# Clapeyron and Clausius–Clapeyron equations

## Statement

A pure substance has a condensed phase c and a vapour g in equilibrium at common temperature $T$ and pressure $P$. Let $\Delta X=X_g-X_c$ for molar quantities, $L=\Delta H$ and $\Delta Z=P\Delta V/(RT)$, with $\Delta V\neq0$. Along the coexistence line

$$\frac{dP}{dT}=\frac{\Delta S}{\Delta V}=\frac{L}{T\,\Delta V},\qquad \frac{d\ln P}{d(1/T)}=-\frac{L}{R\,\Delta Z}.\tag{1}$$

If the vapour is ideal, $V_c$ is set to zero and $L$ is constant, then

$$\ln\frac{P_2}{P_1}=-\frac{L}{R}\left(\frac1{T_2}-\frac1{T_1}\right).\tag{2}$$

**Model.** Each condensed atom of mass $m$ sits in its own cell of fixed volume $v$. It has binding energy $\varepsilon$, two classical oscillations of angular frequency $\omega$, and free motion over a length $a$ in the third direction. The vapour is an ideal gas of structureless atoms. With $k=R/N_A$, the model gives

$$P=-\frac{kT}{v}\,W_0\!\left(-\frac{vP_*}{kT}e^{-\varepsilon/kT}\right),\qquad P_*=\frac{m\omega^2}{2\pi a},\tag{3}$$

where $W_0$ is the principal Lambert function and $vP_*e^{-\varepsilon/kT}/kT<1/e$. The latent heat per atom is $\lambda=L/N_A=\varepsilon-Pv$. For $v=0$, $P=P_*e^{-\varepsilon/kT}$ and (2) holds without further approximation.

## Numbers

The model metal has the atomic mass of zinc, 65.38 amu. Assumed parameters are $\varepsilon=$ 1.2 eV, $\hbar\omega=$ 6 meV, $a=$ 0.1 nm and $v=$ 0.015 nm³. The difference quotient of (3) uses steps of ±0.01 K.

| $T$ (K) | $P$ from (3) (Pa) | Difference quotient (Pa/K) | $\lambda/(T\Delta v)$ (Pa/K) |
|---|---|---|---|
| 700 | 32.92 | 0.9356 | 0.9356 |
| 1180 | 1.076 × 10⁵ | 1076 | 1076 |

Here $\Delta v=kT/P-v$. At 1180 K, $1-\Delta Z=Pv/kT=$ 9.91 × 10⁻⁵. Between the two temperatures, (3) gives $\ln(P_2/P_1)=$ 8.09235; (2) with $L=N_A\varepsilon=$ 116 kJ/mol gives 8.09225.

The pressure (3) at $v=$ 0.015 nm³ is compared with its limit $v=0$, which obeys (2), on a logarithmic scale against $1/T$; $m$, $\varepsilon$, $\omega$ and $a$ are as above, and the model is continued to temperatures well above those of the table. The limit $v=0$ is a straight line, while the pressure at finite $v$ bends upwards from it as the temperature rises.

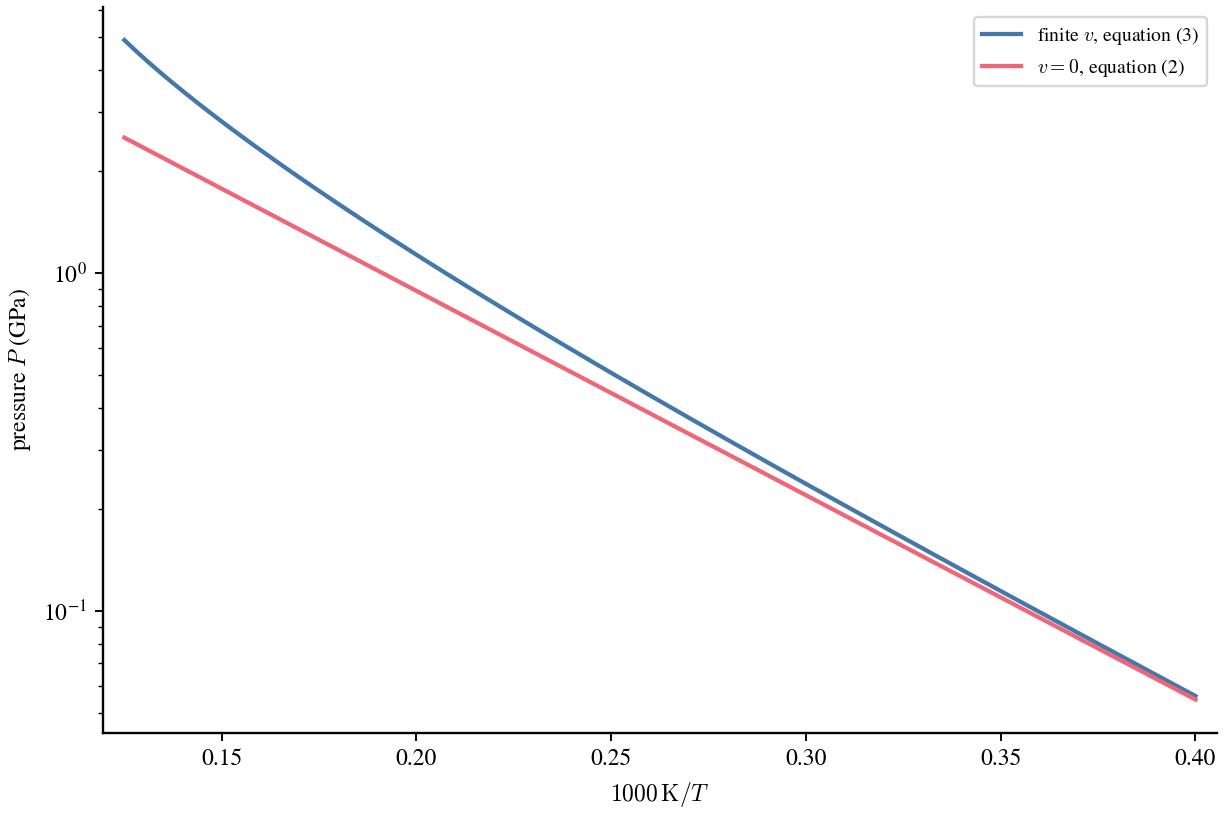

## Proof

**General equations.** Along coexistence $\mu_g=\mu_c$, so $d\mu_g=d\mu_c$. Since $d\mu=-S\,dT+V\,dP$ in each phase,

$$-S_g\,dT+V_g\,dP=-S_c\,dT+V_c\,dP,$$

hence $dP/dT=\Delta S/\Delta V$. Equality of $\mu=H-TS$ gives $L=T\Delta S$. Using $d(1/T)=-dT/T^2$,

$$\frac{d\ln P}{d(1/T)}=-\frac{T^2}{P}\frac{L}{T\Delta V}=-\frac{L}{R\Delta Z}.$$

An ideal vapour with $V_c=0$ has $\Delta Z=1$; integration at constant $L$ gives (2).

**Model.** Measure energy from an atom at rest in the vapour and put $\Lambda=\hbar\sqrt{2\pi/(mkT)}$. The cell partition function and the chemical potentials per atom are

$$q=e^{\varepsilon/kT}\left(\frac{kT}{\hbar\omega}\right)^2\frac a\Lambda,\quad \mu_c=-kT\ln q+Pv,\quad \mu_g=kT\ln\frac{P\Lambda^3}{kT}.$$

Equating them gives

$$P=\frac{kT}{\Lambda^3q}e^{Pv/kT}=P_*e^{-(\varepsilon-Pv)/kT}.\tag{4}$$

With $y=Pv/kT$ this is $-y\,e^{-y}=-(vP_*/kT)e^{-\varepsilon/kT}$. The branch $W_0$ selects $y<1$, where the vapour has the larger volume per atom, and yields (3).

The enthalpies per atom are $\tfrac52kT$ in the vapour and $\tfrac52kT-\varepsilon+Pv$ in the condensed phase, so $\lambda=\varepsilon-Pv$. Differentiating the logarithm of (4) with respect to $1/T$ gives

$$(1-y)\frac{d\ln P}{d(1/T)}=-\frac{\varepsilon-Pv}{k}.$$

Since $\Delta Z=1-y$ and $\lambda/k=L/R$, this is the second equation in (1). At $v=0$, $\lambda=\varepsilon$ is constant and (4) gives (2).